A film under tension is bonded to one face of a wafer of equal stiffness. The curves come from a linear elastic model with a uniform mismatch, valid away from the rim. **Prediction: if an identical film is added to the back face, the three solid curves will merge into one, and it will never reach zero.**

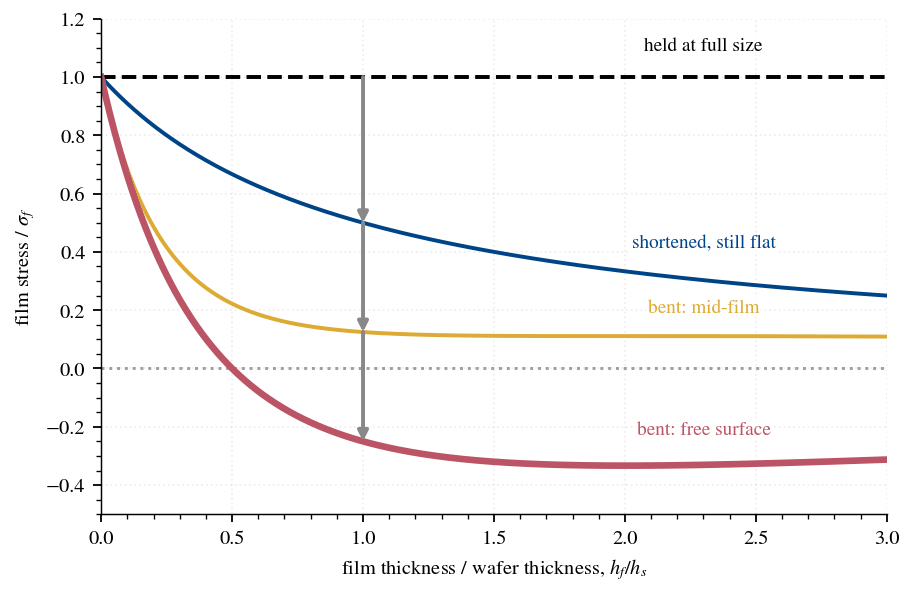

Follow the grey arrows down at $h_f/h_s = 1$, where film and wafer are equally thick.

The dashed line is the start: the wafer is held flat at its original size, and the film carries its full stress $\sigma_f$.

The first arrow lets the wafer shorten. The film contracts with it and loses tension, which gives the blue curve.

The second arrow lets the wafer bend. The coated side becomes concave, so the middle of the film shortens further.

The third arrow only changes the place, from mid-film to the free surface. That lies farther out, where bending shortens the material most.

Now coat the back. The two films pull equally on opposite faces, so their bending moments cancel. The second and third arrows shrink to nothing, and only shortening remains.

The blue curve itself must also change. By symmetry, each film now has only half the wafer to compress, so the thickness ratio that counts is twice the one on the axis:

$$\frac{\sigma}{\sigma_f}=\frac{1}{1+2h_f/h_s}$$

The new curve can therefore be read off the old one: for any ratio, take the blue height at double that ratio.

Try it where the salmon curve crosses zero. The surface that is stress-free there should instead carry $0.5\,\sigma_f$.

Then try equal thicknesses. Compare the blue height at 2.0 with the yellow height at 1.0: the second film should raise the mid-film tension of the first by a factor between two and three. The wafer is squeezed by two films instead of one, yet each film stays tighter, because the loss of bending outweighs the extra shortening.